# Smoothing of a heater pattern by the susceptor

## Statement

A laterally unbounded plate occupies $0\le z\le d$. It is in a steady state, has constant conductivity $k_s$ and contains no heat sources. The heater feeds the underside $z=0$ with the flux $q_0+q_1\cos\kappa x$, prescribed independently of the plate temperature; its pitch is $\lambda=2\pi/\kappa$ and $q_1>0$. The top face loses the linearised flux $q_0+h(T-T_0)$ with $h>0$, where $T_0$ is its mean temperature.

The top temperature is then $T_0+A\cos\kappa x$, with the amplitude (half the peak-to-peak variation)

$$A=\frac{q_1}{k_s\kappa\sinh\kappa d+h\cosh\kappa d}.\tag{1}$$

Define the reduced wavenumber $u=\kappa d$ and the Biot number $\mathrm{Bi}=hd/k_s$. For $\mathrm{Bi}\ll1$ there are three regimes:

| Regime | Range | Leading amplitude |
|---|---|---|
| Local balance | $u\ll\sqrt{\mathrm{Bi}}$ | $q_1/h$ |
| Lateral spreading | $\sqrt{\mathrm{Bi}}\ll u\ll1$ | $q_1/(k_sd\kappa^2)$ |
| Exponential decay | $u\gg1$ | $2q_1e^{-\kappa d}/(k_s\kappa)$ |

The crossovers lie at $u_c\simeq\sqrt{\mathrm{Bi}}$ and at $u_t$ = 0.938. For $\mathrm{Bi}\gg1$ the middle regime is absent, and $A\simeq q_1/(h\cosh u)$ as long as $u\ll\mathrm{Bi}$.

## Proof of the amplitude formula

Write

$$T=T_0+\frac{q_0(d-z)}{k_s}+\theta(z)\cos\kappa x.$$

The first two terms carry the mean flux. Laplace's equation and the boundary conditions leave

$$\theta''=\kappa^2\theta,\qquad -k_s\theta'(0)=q_1,\qquad -k_s\theta'(d)=h\theta(d).$$

The solution that meets the top condition and has $\theta(d)=A$ is

$$\theta(z)=A\left[\cosh\kappa(d-z)+\frac{h}{k_s\kappa}\sinh\kappa(d-z)\right].$$

The bottom condition becomes $q_1=A(k_s\kappa\sinh\kappa d+h\cosh\kappa d)$, which is (1).

Integrating the differential equation across the plate gives

$$q_1=hA+k_s\kappa^2\int_0^d\theta\,dz.$$

Thus the fraction $S=hA/q_1$ of the flux ripple leaves through the top. The remainder is conducted sideways from the hot stripes to the cold ones.

## Dimensional analysis

The six quantities $A$, $q_1$, $\kappa$, $d$, $k_s$ and $h$ involve three independent dimensions: power, length and temperature. By Buckingham's theorem they form three groups, which can be taken as $Ak_s/(q_1d)$, $u$ and $\mathrm{Bi}$. Equation (1) relates them:

$$\frac{Ak_s}{q_1d}=\frac1D,\qquad S=\frac{\mathrm{Bi}}{D},\qquad D=u\sinh u+\mathrm{Bi}\cosh u.\tag{2}$$

Plates with equal $u$ and $\mathrm{Bi}$ transmit the same fraction of the ripple. Since $D$ rises monotonically from $\mathrm{Bi}$ to infinity with $u$, $S$ falls from 1 to 0.

## Limits in the wavenumber

**Small $u$.** The power series of the hyperbolic functions give

$$D=\sum_{n=0}^\infty\frac{2n+\mathrm{Bi}}{(2n)!}\,u^{2n}=\mathrm{Bi}+\left(1+\frac{\mathrm{Bi}}2\right)u^2+\frac{4+\mathrm{Bi}}{24}\,u^4+\dots$$

Call the sum of the first two terms $D_2$. Keeping them yields the thin-plate form

$$A_{\rm thin}=\frac{q_1}{h(1+\kappa^2\ell^2)},\qquad \ell^2=\frac{k_sd}{h}+\frac{d^2}{2},\tag{3}$$

which defines the spreading length $\ell$. All omitted terms are positive, so $A_{\rm thin}$ is an upper bound on $A$. The leading relative correction is $-(4+\mathrm{Bi})u^4/(24D_2)$. Because $D_2>(1+\mathrm{Bi}/2)u^2$, its magnitude is below $u^2/6$ for any Biot number.

For $\kappa\ell\ll1$, equation (3) gives $A\simeq(q_1/h)(1-\kappa^2\ell^2)$, the local balance. For $\kappa\ell\gg1$ with $u\ll1$, which requires $\mathrm{Bi}\ll1$, it gives $A\simeq q_1/(k_sd\kappa^2)$. In this spreading regime the amplitude grows as the square of the pitch.

**Large $u$.** In exponentials,

$$D=\tfrac12(u+\mathrm{Bi})\,e^{u}\left(1-re^{-2u}\right),\qquad r=\frac{u-\mathrm{Bi}}{u+\mathrm{Bi}}.$$

Since $|r|<1$, the geometric series converges and

$$A=A_{\rm thick}\left(1+re^{-2u}+\dots\right),\qquad A_{\rm thick}=\frac{2q_1e^{-\kappa d}}{k_s\kappa+h}.\tag{4}$$

Each added thickness $\lambda/2\pi$ divides $A_{\rm thick}$ by $e$. For $\mathrm{Bi}\ll u$, equation (4) reduces to the third regime of the statement.

## Limits in the Biot number

The ratio of the second term of $D$ to the first is

$$\beta=\frac{\mathrm{Bi}}{u\tanh u}.$$

Factoring out the larger term gives

$$A=\frac{q_1}{k_s\kappa\sinh u}\,(1-\beta+\dots)\qquad(\beta<1),$$

$$A=\frac{q_1}{h\cosh u}\,\left(1-\frac1\beta+\dots\right)\qquad(\beta>1).$$

The first series covers small $h$ or large $k_s$, and its leading term is independent of the top loss. The second covers large $h$ or small $k_s$, and its leading term is independent of the conductivity. The expansion parameter is $\beta$: however small the Biot number, the top loss controls the amplitude at sufficiently long pitch.

## Crossovers

**Top loss against conduction.** The two terms of $D$ are equal where

$$u_c\tanh u_c=\mathrm{Bi}.$$

The left side increases from zero without bound, so there is one root. Inserting $u\tanh u=u^2-u^4/3+\dots$ for small argument and $\coth u=1+2e^{-2u}+\dots$ for large argument gives

$$u_c\simeq\sqrt{\mathrm{Bi}}\left(1+\frac{\mathrm{Bi}}6\right)\quad(\mathrm{Bi}\ll1),\qquad u_c\simeq\mathrm{Bi}\left(1+2e^{-2\mathrm{Bi}}\right)\quad(\mathrm{Bi}\gg1).$$

For large Biot number this crossover lies inside the exponential range, where the prefactor in (4) changes from $2q_1/h$ to $2q_1/(k_s\kappa)$. Smoothing begins earlier: $S\simeq1/\cosh u$ falls to one half at $u=\operatorname{arcosh}2$ = 1.32.

**Power law against exponential.** For $\mathrm{Bi}\to0$, $D=u\sinh u$. The spreading formula then exceeds $A$ by the fraction $\sinh u/u-1$, which grows with $u$. The exponential formula falls short by the fraction $e^{-2u}$, which shrinks. Define the crossover by equal errors:

$$\frac{\sinh u_t}{u_t}-1=e^{-2u_t}.$$

The root is $u_t$ = 0.938, a pitch of 6.70 plate thicknesses. Both errors are 15.3 % there.

## Scaling exponents and required thickness

For a parameter $p$ define $s_p=-\partial\ln A/\partial\ln p$, with the other dimensional parameters fixed. Differentiating (1) gives

$$s_{k_s}=\frac1{1+\beta},\qquad s_h=\frac{\beta}{1+\beta},\qquad s_d=\frac{u(\coth u+\beta\tanh u)}{1+\beta},\qquad s_\kappa=s_d+s_{k_s}.$$

All four are positive. Since $s_\kappa>s_d$, a small fractional reduction of the pitch lowers the ripple more than the same fractional increase of the thickness. In the spreading regime $s_d\to1$ and $s_\kappa\to2$; for large $u$, $s_d\simeq u$. As the thickness vanishes, (1) gives $A\simeq(q_1/h)(1-k_s\kappa^2d/h)$.

To meet a tolerance $A_*<q_1/h$, put $G=q_1/A_*$. Equation (1) becomes a quadratic in $y=e^{\kappa d}$,

$$(k_s\kappa+h)y^2-2Gy+h-k_s\kappa=0.$$

Its root above 1 gives the least thickness,

$$d_*=\frac1\kappa\ln\frac{G+\sqrt{G^2+k_s^2\kappa^2-h^2}}{k_s\kappa+h}.\tag{5}$$

## Numbers for an AlN growth susceptor

Consider a model of a tungsten plate 4 mm thick with its top face at 1300 °C, or $T_0$ = 1573 K. The following parameters are assumed, so the results belong to the model and not to tungsten itself:

- conductivity $k_s$ = 100 W/(m K);
- grey emissivity of the top face $\varepsilon$ = 0.3;
- gas-side heat transfer coefficient $h_g$ = 100 W/(m² K);
- gas and black surroundings at $T_w$ = 300 K;
- heater pitch $\lambda$ = 20 mm and relative ripple $q_1/q_0$ = 0.1.

With $\sigma$ the Stefan–Boltzmann constant, the top loss and its temperature derivative at $T_0$ are

$$q_0=\varepsilon\sigma(T_0^4-T_w^4)+h_g(T_0-T_w),\qquad h=4\varepsilon\sigma T_0^3+h_g.$$

They give $q_0$ = 231 kW/m², $h$ = 365 W/(m² K) and $\mathrm{Bi}$ = 0.0146. The spreading length is 33.2 mm. The crossovers $u_c$ and $u_t$ correspond to pitches of 208 mm and 26.8 mm. Equations (2) to (4) give the following values at fixed $q_1$.

| $\lambda$ (mm) | $u$ | $A$ (K) | $A_{\rm thin}/A$ | $A_{\rm thick}/A$ |
|---|---|---|---|---|
| 10 | 2.51 | 0.0597 | 2.431 | 0.994 |
| 20 | 1.26 | 0.450 | 1.281 | 0.921 |
| 50 | 0.503 | 3.31 | 1.040 | 0.655 |
| 200 | 0.126 | 30.3 | 1.001 | 0.384 |
| 1000 | 0.0251 | 60.8 | 1.000 | 0.748 |

The quadratic term dropped in the linearisation is at most $6\varepsilon\sigma T_0^2A^2$, so its ratio to $hA$ is below $\frac{3}{2}(A/T_0)$. This bound is 0.043 % at the assumed pitch and 5.8 % at the longest pitch in the table.

A plateau at $q_1/h$ ends the rise of the amplitude with pitch, plotted here for $d$ = 4 mm, $\mathrm{Bi}$ = 0.0146 and fixed $q_1$ = 23.1 kW/m². Between the crossovers at 208 mm and 26.8 mm the amplitude varies roughly as $\lambda^2$ and stays close to the upper bound $A_{\rm thin}$. At shorter pitches it drops exponentially away from that bound and follows $A_{\rm thick}$.

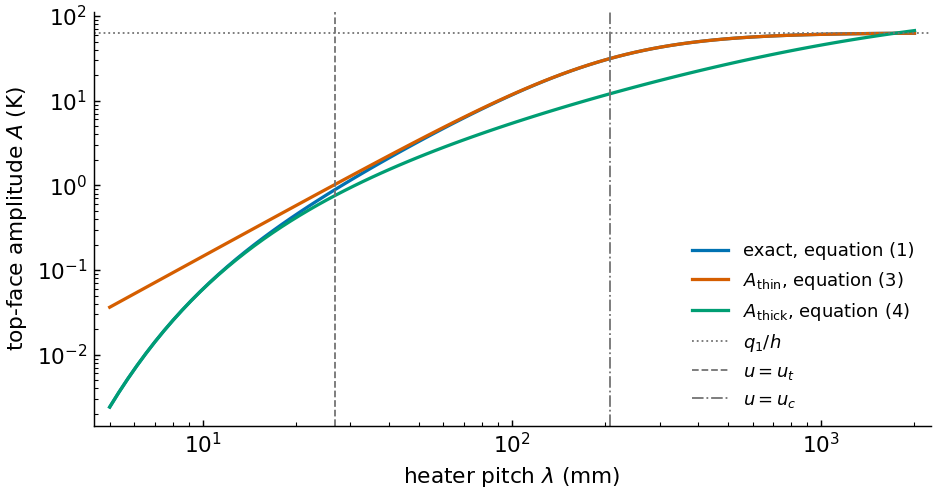

The assumed pitch lies on the exponential side of $u_t$. The plate reduces the local-balance amplitude $q_1/h$ = 63.4 K to 0.450 K, so $S$ = 0.00710. With $\beta$ = 0.0137, conduction controls the result: $s_{k_s}$ = 0.987, $s_h$ = 0.0135, $s_d$ = 1.47 and $s_\kappa$ = 2.46.

For a tolerance of 0.1 K at this pitch, equation (5) requires a thickness of 8.54 mm. The mean temperature drop $q_0d/k_s$ across the plate then rises from 9.25 K to 19.8 K.